# The kinetic-energy commutator with a correlation factor: limits and scales

Two electrons at $\mathbf r_1,\mathbf r_2$ have separation $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$, with length $r$ and direction $\hat{\mathbf r}=\mathbf r_{12}/r$. Hartree atomic units are used: lengths in $a_0$, energies in $E_h$. The kinetic energy is $T_{12}=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2$, and the correlation factor $f(r)$ multiplies a smooth pair function $\psi(\mathbf r_1,\mathbf r_2)$.

## 1. The commutator

For $r>0$, the chain rule gives $\nabla_1f=f'\hat{\mathbf r}$, $\nabla_2f=-f'\hat{\mathbf r}$ and $\nabla_1^2f=\nabla_2^2f=f''+2f'/r$. The product rule for each electron reads

$$-\tfrac12\nabla_i^2(f\psi)+\tfrac12f\nabla_i^2\psi=-\tfrac12(\nabla_i^2f)\psi-(\nabla_if)\cdot\nabla_i\psi .$$

Adding both electrons,

$$[T_{12},f]=-f''-\frac{2f'}{r}-f'\,\hat{\mathbf r}\cdot(\nabla_1-\nabla_2).$$

**Pause and predict.** Which term can cancel the Coulomb repulsion $1/r$, and what slope must $f$ have at $r=0$?

The term $-2f'/r$ does it, with $f'(0)=\tfrac12$. For the linear factor $f=r/2$,

$$[T_{12},f]+\frac1r=U_{12},\qquad U_{12}=-\tfrac12\,\hat{\mathbf r}\cdot(\nabla_1-\nabla_2).$$

Acting on a smooth $\psi$, $U_{12}$ gives a function that stays bounded as $r\to0$. The singularity is gone.

## 2. Dimensional analysis

In ordinary units the singular part of the commutator is $-2\hbar^2f'(0)/(m_er)$. Setting it against $e^2/(4\pi\varepsilon_0r)$ gives $f'(0)=1/(2a_0)$, so $f$ is dimensionless and its slope is fixed by the Bohr radius.

The Slater factor adds an inverse length $\gamma$:

$$f=\frac{1-e^{-\gamma r}}{2\gamma},\qquad f'=\tfrac12e^{-\gamma r},\qquad f''=-\tfrac{\gamma}{2}e^{-\gamma r}.$$

Substitution gives $[T_{12},f]+1/r=W+D$, with a multiplicative and a derivative part:

$$W=\frac{1-e^{-\gamma r}}{r}+\frac{\gamma}{2}e^{-\gamma r},\qquad D=-\tfrac12e^{-\gamma r}\,\hat{\mathbf r}\cdot(\nabla_1-\nabla_2).$$

In atomic units, $W=\gamma\,w(x)$ with $x=\gamma r$ and

$$w(x)=\frac{1-e^{-x}}{x}+\frac{e^{-x}}2 .$$

One curve therefore serves every $\gamma$: doubling $\gamma$ doubles the height of $W$ and halves its length scale.

## 3. Short and long distance

**Pause and predict.** Does $W$ start at zero, at $\gamma$, or somewhere else?

Expanding both terms of $w$,

$$W=\frac{3\gamma}{2}-\gamma^2r+\frac{5}{12}\gamma^3r^2+\dots\qquad(\gamma r\ll1).$$

The screened repulsion supplies $\gamma$, and the curvature of $f$ supplies $\gamma/2$. Since $(1-e^{-x})/x=\int_0^1e^{-xt}dt$, both terms of $w$ decrease with $x$, so $W$ has its largest value, $3\gamma/2$, at $r\to0$.

At long distance the useful form is

$$W=\frac1r+e^{-\gamma r}\left(\frac{\gamma}{2}-\frac1r\right).$$

The bare repulsion returns with an exponentially small correction. Two crossovers follow:

- The short-distance value $3\gamma/2$ meets the tail $1/r$ at $r=2/(3\gamma)$.
- The correction changes sign at $r=2/\gamma$. Inside, $W$ lies below $1/r$; outside, it lies above.

Setting the derivative of $e^{-x}(\tfrac12-1/x)$ to zero gives $x^2-2x-2=0$. The excess is thus largest at $x=1+\sqrt3$, where it equals 0.00872 $\gamma$.

The same formulas cover $\gamma$ at fixed $r$. For small $\gamma$, $f=r/2-\gamma r^2/4+\dots$ and $W=3\gamma/2+\dots$, so $U_{12}$ remains as $\gamma\to0$. For large $\gamma$, $f$ approaches the constant $1/(2\gamma)$ and the bare $1/r$ remains.

$W/\gamma$ levels off at $3/2$ towards coalescence, while the bare repulsion $1/(\gamma r)$ keeps rising; at large $\gamma r$ the two curves merge. Both are plotted against $\gamma r$ on logarithmic axes, so the same curves hold for every $\gamma$. The vertical line marks $\gamma r=2/3$, where the short-distance value meets the tail and $W$ itself passes smoothly below their corner.

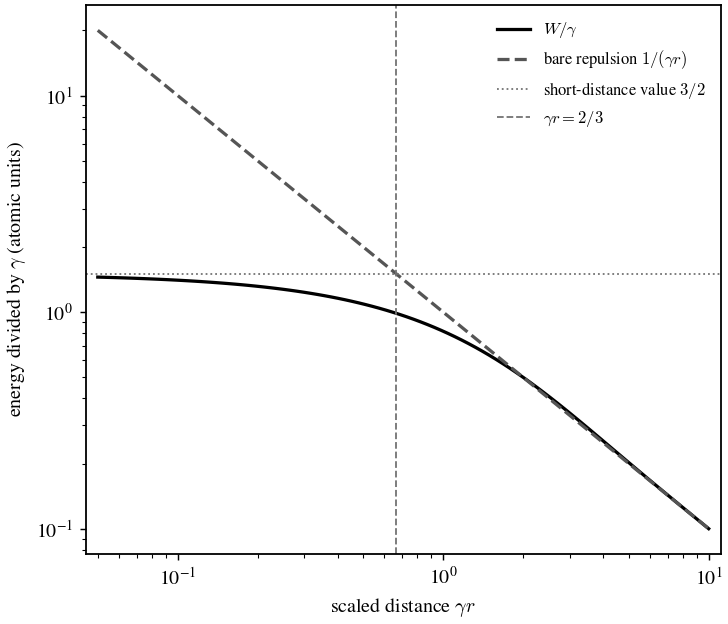

## 4. Angular momentum of the relative motion

Let $\psi$ start as $r^lY_{lm}(\hat{\mathbf r})$ at coalescence, and let $f'(0)=c$. With the centre of mass held fixed in the derivative, $\nabla_1-\nabla_2=2\nabla_{\mathbf r_{12}}$.

**Pause and predict.** Does the derivative part stay free of a $1/r$ factor for $l>0$?

It does not: it contributes $-2cl/r$ times $\psi$. Together with $-2c/r$, the cancellation condition becomes

$$2c(l+1)=1,\qquad c=\frac1{2(l+1)}.$$

For $l=0$ this is $\tfrac12$, and for $l=1$ it is $\tfrac14$. For large $l$, $c=1/(2l)-1/(2l^2)+\dots$. A singlet product $\varphi(\mathbf r_1)\varphi(\mathbf r_2)$ is even in $\mathbf r_{12}$ and starts with $l=0$ wherever $\varphi\neq0$, so the bond pair below takes $c=\tfrac12$.

## 5. A model H$_2$ bond pair

Take $\psi=\varphi(\mathbf r_1)\varphi(\mathbf r_2)$, where $\varphi$ is the normalized sum of two Gaussians $e^{-\alpha|\mathbf r-\mathbf R_{A,B}|^2}$ centred on the nuclei. The assumed exponent is $\alpha=$ 0.4 $a_0^{-2}$ and the assumed bond length is $R=$ 1.4 $a_0$. The Slater exponent is $\gamma=$ 1.0 $a_0^{-1}$. All numbers below belong to this model.

Place the electrons on the bond axis at $\pm r/2$ from its midpoint. Along the axis $\varphi\propto e^{-\alpha z^2}\cosh(\alpha Rz)$, and differentiation gives

$$\frac{D\psi}{\psi}=e^{-\gamma r}\left[\alpha r-\alpha R\tanh\frac{\alpha Rr}{2}\right].$$

**Pause and predict.** What is its value as $r\to0$?

It vanishes, because the gradients of the two electrons cancel there. The first correction is $\kappa r$, with $\kappa=\alpha-\alpha^2R^2/2$. The total near coalescence is

$$\frac{(W+D)\psi}{\psi}=\frac{3\gamma}{2}+(\kappa-\gamma^2)\,r+\dots$$

This expression sorts the orbital parameters:

- **Small $\alpha R^2$:** $\kappa$ approaches $\alpha$, with correction $-\alpha^2R^2/2$.
- **Large $\alpha Rr$:** the bracket becomes $\alpha(r-R)+2\alpha R\,e^{-\alpha Rr}+\dots$.
- **Orbital crossover:** $\kappa$ changes sign at $R=\sqrt{2/\alpha}$, here 2.24 $a_0$. The model bond is shorter, so $\kappa>0$.
- **Slope crossover:** for $\kappa>0$, the initial slope changes sign at $\gamma=\sqrt\kappa$, here 0.493 $a_0^{-1}$. The chosen $\gamma$ is larger, so the total starts downhill.

The coalescence value is $3\gamma/2=$ 1.50 $E_h$, or 40.8 eV. The sign change of the correction to $1/r$ lies at $2/\gamma=$ 2 $a_0$, or 1.06 Å. Along the axis, with energies in $E_h$:

| $r/a_0$ | $1/r$ | $W$ | $D\psi/\psi$ | Sum of $W$ and $D\psi/\psi$ |
|---|---|---|---|---|
| 0.100 | 10 | 1.40 | 0.0220 | 1.43 |
| 0.500 | 2 | 1.09 | 0.0741 | 1.16 |
| 1 | 1 | 0.816 | 0.0909 | 0.907 |
| 3 | 0.333 | 0.342 | 0.0406 | 0.382 |

## 6. Averages over the pair

**Pause and predict.** The correlation factor removes the singularity. Does it also lower the average $\langle\psi|[T_{12},f]+1/r|\psi\rangle$?

For a real, normalized, smooth and decaying $\psi$, integration by parts gives

$$\langle D\rangle=-\tfrac12\int f'\,\hat{\mathbf r}\cdot(\nabla_1-\nabla_2)\psi^2\,d^3r_1\,d^3r_2=\left\langle f''+\frac{2f'}r\right\rangle .$$

This cancels the multiplicative part of the commutator. Hence $\langle[T_{12},f]\rangle=0$ and

$$\langle W\rangle+\langle D\rangle=\langle1/r\rangle$$

for every $\gamma>0$. The factor redistributes the average between the two parts and leaves their sum alone.

To evaluate the parts, note that $\varphi^2$ is a mixture of Gaussians with exponent $2\alpha$ at the two nuclei and the midpoint. With $S=e^{-\alpha R^2/2}$, their weights are $w_A=w_B=1/[2(1+S)]$ and $w_M=S/(1+S)$. The vector $\mathbf r_{12}$ then follows a mixture of Gaussians with exponent $\alpha$, displaced by distances $d=0$, $R/2$ and $R$, with weights

$$c_0=2w_A^2+w_M^2,\qquad c_{R/2}=4w_Aw_M,\qquad c_R=2w_A^2.$$

Angular integration gives the distance distribution

$$p(r)=\sum_dc_d\,\frac rd\sqrt{\frac{\alpha}{\pi}}\left[e^{-\alpha(r-d)^2}-e^{-\alpha(r+d)^2}\right],$$

where the $d=0$ term is the limit $4\pi r^2(\alpha/\pi)^{3/2}e^{-\alpha r^2}$, times $c_0$. Averaging $1/r$ over it yields

$$\langle1/r\rangle=\sum_dc_d\,\frac{\operatorname{erf}(\sqrt\alpha\,d)}{d},$$

with the quotient replaced by its limit $2\sqrt{\alpha/\pi}$ at $d=0$. The results are:

- $\langle1/r\rangle=$ 0.666 $E_h$
- $\langle W\rangle=$ 0.571 $E_h$
- $\langle D\rangle=$ 0.0947 $E_h$, a fraction 0.142 of the total
- Probability of $r<2/\gamma$: 0.573

## 7. Small and large $\gamma$ in the average

For small $\gamma$, averaging the short-distance series gives

$$\langle W\rangle=\frac{3\gamma}2-\gamma^2\langle r\rangle+\dots,\qquad \langle D\rangle=\langle1/r\rangle-\frac{3\gamma}2+\dots$$

**Pause and predict.** For large $\gamma$, the weight $e^{-\gamma r}$ confines $\langle D\rangle$ to a small volume. With which power of $1/\gamma$ does it fall?

Use $\langle D\rangle=\langle e^{-\gamma r}(1/r-\gamma/2)\rangle$ and $p(r)=4\pi P_0r^2(1+br^2+\dots)$. Each leading integral is of order $\gamma^{-2}$, but they cancel:

$$\int_0^\infty\left(r-\frac{\gamma r^2}{2}\right)e^{-\gamma r}dr=\frac1{\gamma^2}-\frac1{\gamma^2}=0.$$

The next order gives $6/\gamma^4-12/\gamma^4=-6/\gamma^4$. Therefore, to leading order,

$$\langle D\rangle\simeq\frac B{\gamma^4},\qquad B=-24\pi P_0b=24\pi\left(\frac\alpha\pi\right)^{3/2}\sum_dc_d\,e^{-\alpha d^2}\left(\alpha-\frac{2\alpha^2d^2}{3}\right).$$

The power agrees with the local result: $D\psi$ starts linearly in $r$, which adds one power of length to the three of the volume.

Two crossovers bracket the transition:

- The line $3\gamma/2$ reaches $\langle1/r\rangle$ at $\gamma_a=\tfrac23\langle1/r\rangle=$ 0.444 $a_0^{-1}$.
- The tail $B/\gamma^4$ reaches $\langle1/r\rangle$ at $\gamma_b=(B/\langle1/r\rangle)^{1/4}=$ 1.10 $a_0^{-1}$.

The chosen $\gamma$ lies between them. There both leading estimates, $3\gamma/2$ for $\langle W\rangle$ and $B/\gamma^4$ for $\langle D\rangle$, exceed the full average $\langle1/r\rangle$, so the split is taken from the integrals of Section 6.

**Final check.** Scale every length by $\lambda$: $r\to\lambda r$, $R\to\lambda R$, $\gamma\to\gamma/\lambda$, $\alpha\to\alpha/\lambda^2$. What happens to $W$ and $D\psi/\psi$?

Both scale as $1/\lambda$, just as $1/r$ does. The kinetic operator supplies $\lambda^{-2}$, and $f$, with its initial slope fixed at $\tfrac12$, supplies $\lambda$.